Dear Hanna,

Four momentum states are enough to obtain the mobility of an nMOS inversion layer limited by stress-generated interface traps, both without screening and with strong screening. In both limits the four-state model gives the same formula as scattering through all angles.

PREMISES

Electrons of isotropic mass m move in a plane of zero thickness at the interface. Each counted trap lies in that plane and carries a charge of magnitude e, with e > 0. The traps have areal density N_it, sit at uncorrelated positions, scatter elastically and weakly (Born approximation), and preserve spin and valley. They are the sole scatterers. With ε̄ the mean of the permittivities on the two sides of the interface, the potential energy of one trap has the two-dimensional Fourier transform, in magnitude,

V(q) = e²/[2ε̄(q + q_s)],

where q_s is the screening wavenumber. The rates contain V², so the sign of the trap charge drops out.

THE FOUR-STATE MODEL

Take one energy shell, E = ħ²k²/2m, and keep four wavevectors on it: (k,0), (0,k), (−k,0) and (0,−k). Let a trap turn an electron by a right angle, left or right. The momentum transfer is then q = √2 k.

The density of final states per area, spin and valley is m/(2πħ²). The model assigns half of it to each of the two allowed turns. Fermi's golden rule gives for each turn the rate

w = (2π/ħ) N_it V(√2 k)² · ½ · m/(2πħ²) = N_it m V(√2 k)²/(2ħ³).

The four populations, in the order above, obey df/dt = wMf with

M =
[ −2   1   0   1 ]
[  1  −2   1   0 ]
[  0   1  −2   1 ]
[  1   0   1  −2 ]

The eigenvalues of M are 0, −2, −2 and −4. The value 0 belongs to equal populations, and −4 to (1,−1,1,−1), which carries no current. The two current modes, (1,0,−1,0) and (0,1,0,−1), have eigenvalue −2. Current therefore relaxes at the rate

1/τ = 2w = N_it m V(√2 k)²/ħ³.

To pass from shells to a mobility, use the linearised Boltzmann equation. The density of states is constant in energy, and the mean of v_x² over the four directions is E/m, as it is over the full circle. Hence

μ = (e/m) ∫τE(−∂f₀/∂E)dE / ∫E(−∂f₀/∂E)dE,

with f₀ the equilibrium occupation and both integrals running from 0 to ∞.

LIMIT 1: NO SCREENING, BOLTZMANN CARRIERS

For Boltzmann carriers of density n, q_s = e²n/(2ε̄k_BT), which goes to zero with n. Setting q_s = 0 gives V(√2 k)² = e⁴/(8ε̄²k²), so

1/τ = N_it e⁴/(16ε̄²ħE).

Here τ is proportional to E. Its average with weight E exp(−E/k_BT) is therefore its value at the weighted mean energy, which is 2k_BT. A single shell at E = 2k_BT gives the thermal mobility:

μ = 32ε̄²ħk_BT/(m e³N_it).

LIMIT 2: STRONG SCREENING, DEGENERATE CARRIERS

Let T → 0, so that the shell at the Fermi wavenumber k_F carries the current. With spin factor 2 and g_v equivalent valleys, the total density of states is D = g_v m/(πħ²), and q_s = e²D/(2ε̄). For q_s ≫ 2k_F,

V → e²/(2ε̄q_s) = 1/D = πħ²/(g_v m).

The permittivity has cancelled. The relaxation rate becomes 1/τ = π²ħN_it/(g_v²m), and with μ = eτ/m the mass cancels too:

μ = g_v²e/(π²ħN_it).

Within this limit the mobility depends on neither the mass nor the carrier density.

COMPARISON WITH ALL ANGLES

If an electron may scatter through any angle θ, then q = 2k sin(θ/2) and

1/τ = (N_it m/ħ³) · (1/2π) ∫ V(q)²(1 − cosθ) dθ, from 0 to 2π.

Without screening, V² is proportional to 1/(1 − cosθ), because q² = 2k²(1 − cosθ). The product V²(1 − cosθ) is then the same at every angle, and the right angle represents them all. With strong screening V is constant, and the circular average of 1 − cosθ is 1, which is also its value at a right angle. Both limits of the four-state model thus coincide with the general result.

Between the limits the two differ. Put s = q_s/(2k_F) and divide each rate by its strong-screening value:

four states: 1/[1 + 1/(√2 s)]²
all angles: (1/2π) ∫ (1 − cosθ)/[1 + sin(θ/2)/s]² dθ, from 0 to 2π.

At s = 1 these are 6 − 4√2 = 0.343 and 2 − 16/(3π) = 0.302, so the four-state model relaxes the current faster there.

The four-state relaxation rate is compared with the all-angle rate by plotting their ratio against s, with both rates taken at the same k_F, mass and trap density. The ratio approaches 1 towards either limit and lies above 1 between them. It is 1.13 at s = 1 and has its maximum at a smaller s.

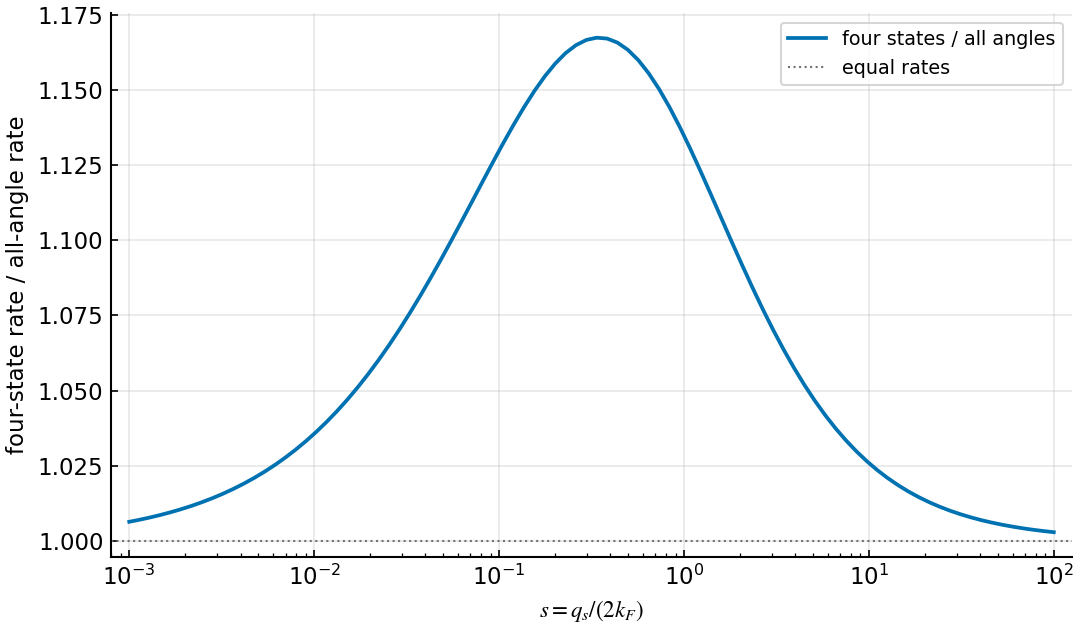

NUMBERS FOR A MODEL TRANSISTOR

I assume m = 0.2 electron masses, ε̄ = 8 vacuum permittivities and g_v = 2. I also assume that stress raises the charged-trap density from 10¹¹ to 4 × 10¹¹ cm⁻². The unscreened case is taken at 300 K, the screened one at T → 0.

Unscreened limit, mobility in cm²/(V s):
before stress: 936
after stress: 234

Strong-screening limit, mobility in cm²/(V s):
before stress: 6160
after stress: 1540

In the unscreened case before stress, the representative shell lies at 2k_BT = 51.7 meV and has τ = 106 fs.

To see how far a finite density is from the second limit, assume 10¹² electrons per cm² at T → 0. Then k_F = √(2πn/g_v), and s = 5.33. Before stress, the four-state model gives 7900 cm²/(V s) and the integral over all angles gives 8250 cm²/(V s). Both lie above the strong-screening value, because at finite s the potential V is weaker than 1/D.

READING A STRESS EXPERIMENT

In either limit the product μN_it does not depend on N_it. If stress adds ΔN_it charged traps and leaves the other parameters unchanged, then

ΔN_it = (μN_it) · Δ(1/μ).

The factor μN_it is 32ε̄²ħk_BT/(m e³) in the unscreened limit and g_v²e/(π²ħ) in the strongly screened one. For the model transistor they are 9.36 × 10¹³ and 6.16 × 10¹⁴ per V s. The first requires the temperature, the mass and the permittivity. The second requires the valley number alone, besides e and ħ. Under these premises, a plot of 1/μ against the charged-trap density is a straight line through the origin in both limits, and its slope is the inverse of the factor for that limit.